\section*{Comments on the logarithmic growth law of an oxidising mirror cap}

\paragraph{Beside ``$x=\ell\ln(1+kt/\ell)$'': what the symbols mean.}
Here $x$ is the thickness of the oxide on the metallic cap of a multilayer mirror, and $t$ is the exposure time. Light absorbed below the oxide releases electrons. They enter the oxide through its lower face with flux $J_0$ (number per area and time), and the flux that reaches the outer surface is $J_0e^{-x/\ell}$, with $\ell>0$ the attenuation length. Each arriving electron produces on average $Y$ formula units of oxide, each of volume $\Omega$. The thickness therefore grows as
\begin{equation}
\frac{dx}{dt}=k\,e^{-x/\ell},\qquad k=\Omega YJ_0,\qquad x(0)=0.
\label{eq:rate}
\end{equation}
So $k$ is a speed: the growth rate of the bare cap. The premises are that $J_0$, $Y$, $\Omega$ and $\ell$ stay constant during growth, that the reaction at the outer surface sets the rate, that the supply of metal and oxygen keeps pace with it, and that no oxide is removed.

\paragraph{Beside ``integrating gives'': first derivation, by separation.}
The right side of (\ref{eq:rate}) depends on the unknown $x$, so it cannot be integrated over time as it stands. Multiply by $e^{x/\ell}$, which is never zero:
\begin{equation}
e^{x/\ell}\frac{dx}{dt}=k .
\end{equation}
By the chain rule the left side is the time derivative of $\ell e^{x/\ell}$. Integration from $0$ to $t$, with $x(0)=0$, gives
\begin{equation}
\ell\left(e^{x/\ell}-1\right)=kt .
\label{eq:sep}
\end{equation}
The $-1$ comes from the lower limit, that is, from the clean start. Division by $\ell$ and a logarithm give
\begin{equation}
x(t)=\ell\ln\left(1+\frac{kt}{\ell}\right).
\label{eq:law}
\end{equation}
As a check, (\ref{eq:law}) gives $dx/dt=k/(1+kt/\ell)$, and $1+kt/\ell=e^{x/\ell}$, which returns (\ref{eq:rate}).

\paragraph{Beside the same line: second derivation, by slowing the clock.}
This route integrates nothing. It compares growth on a clean cap with growth on a cap that already carries oxide.

Let $y(t)$ be the thickness from a clean start, and let $T(X)$ be the time at which it reaches $X$. While the thickness lies between $0$ and $X$, the rate lies between $ke^{-X/\ell}$ and $k$. Hence $X$ is reached after a finite time, with
\begin{equation}
\frac{X}{k}\le T(X)\le\frac{X}{k}\,e^{X/\ell}.
\label{eq:squeeze}
\end{equation}

Now start with thickness $a$ already present, and try
\begin{equation}
z(t)=a+y\left(e^{-a/\ell}t\right).
\end{equation}
Then $z(0)=a$, and the chain rule with (\ref{eq:rate}) for $y$ gives
\begin{equation}
\frac{dz}{dt}=e^{-a/\ell}\,k\,e^{-y/\ell}=k\,e^{-(a+y)/\ell}=k\,e^{-z/\ell}.
\end{equation}
So $z$ obeys the same growth law. The rate is a smooth function of thickness, so by the Picard--Lindel\"of theorem there is one solution for each starting thickness, and $z$ is that solution. Oxide of thickness $a$ thus leaves the shape of the further growth unchanged and slows its clock by the factor $e^{a/\ell}$. Adding a further thickness $b$ takes $e^{a/\ell}T(b)$, and therefore
\begin{equation}
T(a+b)=T(a)+e^{a/\ell}T(b).
\label{eq:add}
\end{equation}

The left side does not change when $a$ and $b$ are exchanged, so the right side cannot change either:
\begin{equation}
T(a)+e^{a/\ell}T(b)=T(b)+e^{b/\ell}T(a).
\end{equation}
Collecting terms for $a,b>0$ gives
\begin{equation}
\frac{T(a)}{e^{a/\ell}-1}=\frac{T(b)}{e^{b/\ell}-1}=C .
\end{equation}
The first ratio does not contain $b$ and the second does not contain $a$, so $C$ is a constant. To find it, let $b\to0$. The bounds (\ref{eq:squeeze}) force $T(b)/b\to1/k$, while $b/(e^{b/\ell}-1)\to\ell$. The product of these limits is $C=\ell/k$, so
\begin{equation}
T(x)=\frac{\ell}{k}\left(e^{x/\ell}-1\right).
\label{eq:time}
\end{equation}
Setting $T(x)=t$ and solving for $x$ gives (\ref{eq:law}) again.

\paragraph{Beside ``under these assumptions'': what each route assumes.}
Both routes use the growth law (\ref{eq:rate}) and its premises. They differ in which premises they can give up.

\emph{Separation} needs a rate that is a product of a function of time and a positive function of thickness. It does not need a constant $k$. If the illumination varies, the same steps give
\begin{equation}
x(t)=\ell\ln\left(1+\frac1\ell\int_0^t k(t')\,dt'\right).
\end{equation}
Nor does it need an exponential: for constant $k$ and a continuous positive transmission $g(x)$ in place of $e^{-x/\ell}$, it gives $t=k^{-1}\int_0^x ds/g(s)$.

\emph{Slowing the clock} needs a constant $k$, since it compares growth that begins at different times. It also needs the exponential, because the factor $e^{-(a+y)/\ell}=e^{-a/\ell}e^{-y/\ell}$ carries the argument. It can give up continuous growth. Suppose that oxide forms in whole layers of thickness $d$, and that the rate during a layer is set by the oxide completed before it. The layer that follows $n$ complete ones then takes $(d/k)e^{nd/\ell}$. Rule (\ref{eq:add}) holds for whole multiples of $d$, now with $T(d)=d/k$, and so
\begin{equation}
T(Nd)=\frac{d}{k}\,\frac{e^{Nd/\ell}-1}{e^{d/\ell}-1}.
\end{equation}
At the moments when a layer is completed, the thickness again follows (\ref{eq:law}), with $k$ replaced by $k\ell(e^{d/\ell}-1)/d$.

\paragraph{Beside ``from a clean start'': what changes if oxide is present.}
With $x(0)=x_0$, the lower limit in the first derivation contributes $e^{x_0/\ell}$ in place of $1$:
\begin{equation}
x(t)=\ell\ln\left(e^{x_0/\ell}+\frac{kt}{\ell}\right).
\end{equation}
Adding $x_0$ to (\ref{eq:law}) would be wrong for $x_0>0$ and $t>0$, because it would let the new oxide grow as if the old oxide stopped no electrons.

\paragraph{Beside ``at one tenth of the peak intensity'': where the factor goes.}
Take $J_0$ proportional to the local intensity, and $Y$, $\Omega$ and $\ell$ equal across the mirror. If the peak has growth speed $k_p$, the weakly lit region has $k_w=k_p/10$. The factor enters inside the logarithm:
\begin{equation}
x_w(t)=\ell\ln\left(1+\frac{k_pt}{10\,\ell}\right)=x_p\left(\frac{t}{10}\right).
\end{equation}
The weakly lit region repeats the history of the peak ten times more slowly. Its thickness is not one tenth of the peak value at $t>0$. With $s=k_pt/\ell$, the difference in thickness is
\begin{equation}
x_p-x_w=\ell\ln\frac{1+s}{1+s/10},\qquad
\frac{d(x_p-x_w)}{ds}=\frac{9\,\ell}{(1+s)(10+s)}>0 .
\end{equation}
It rises from zero towards $\ell\ln10$. Since $x_p$ itself grows without bound, the ratio $x_w/x_p$ tends to $1$.

For a model cap, take an assumed attenuation length of 0.8~nm and an assumed bare-cap growth speed at the peak of 10⁻⁵~nm/s. After 10⁷~s the oxide is 3.87~nm thick at the peak and 2.08~nm thick in the weakly lit region. The ratio is 0.538, and the difference of 1.79~nm lies below its limit of 1.84~nm. By (\ref{eq:time}), a chosen thickness of 1.5~nm is reached after 4.42 × 10⁵~s at the peak and after 4.42 × 10⁶~s in the weakly lit region.

Oxide growth at the peak is compared here with growth in the weakly lit region, at one tenth of the intensity, for the model cap with $\ell=$ 0.8~nm and $k_p=$ 10⁻⁵~nm/s. On the logarithmic time axis the two curves have the same shape, and the weakly lit one is shifted to times ten times later, as the crossings with the chosen thickness of 1.5~nm show. At a given time the gap in thickness is small at first and widens towards $\ell\ln10$.

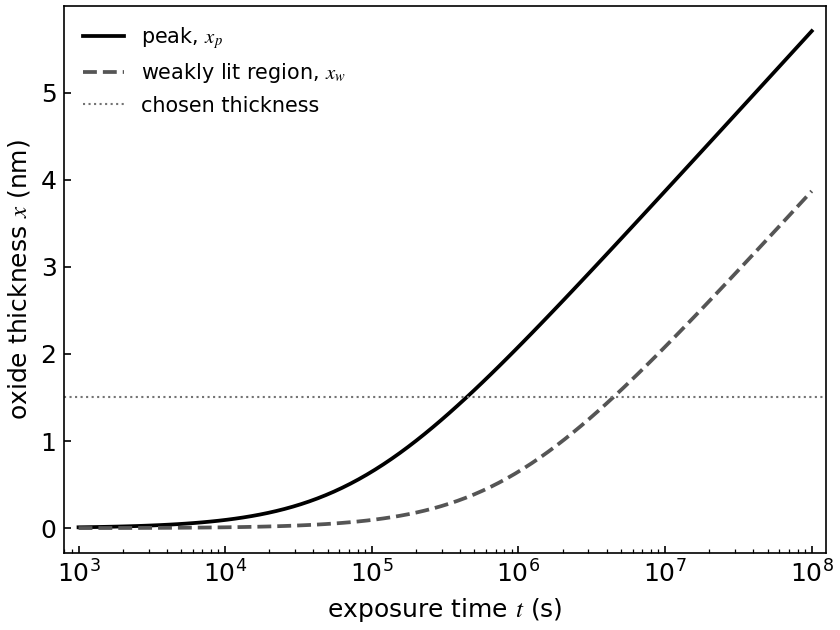

\paragraph{Beside ``$x\approx\ell\ln(kt/\ell)$ at late times'': the cost of dropping the 1.}
The shortened formula is negative for $t<\ell/k$. Its shortfall follows by subtraction:
\begin{equation}
\ell\ln\left(1+\frac{kt}{\ell}\right)-\ell\ln\frac{kt}{\ell}
=\ell\ln\left(1+\frac{\ell}{kt}\right).
\end{equation}
The time scale $\ell/k$ is ten times longer in the weakly lit region: 8.00 × 10⁵~s against 80000~s at the peak of the model cap. After the same 10⁷~s the shortfall is 0.0616~nm in the weakly lit region and 0.00637~nm at the peak. A given shortfall is therefore reached ten times later where the intensity is one tenth.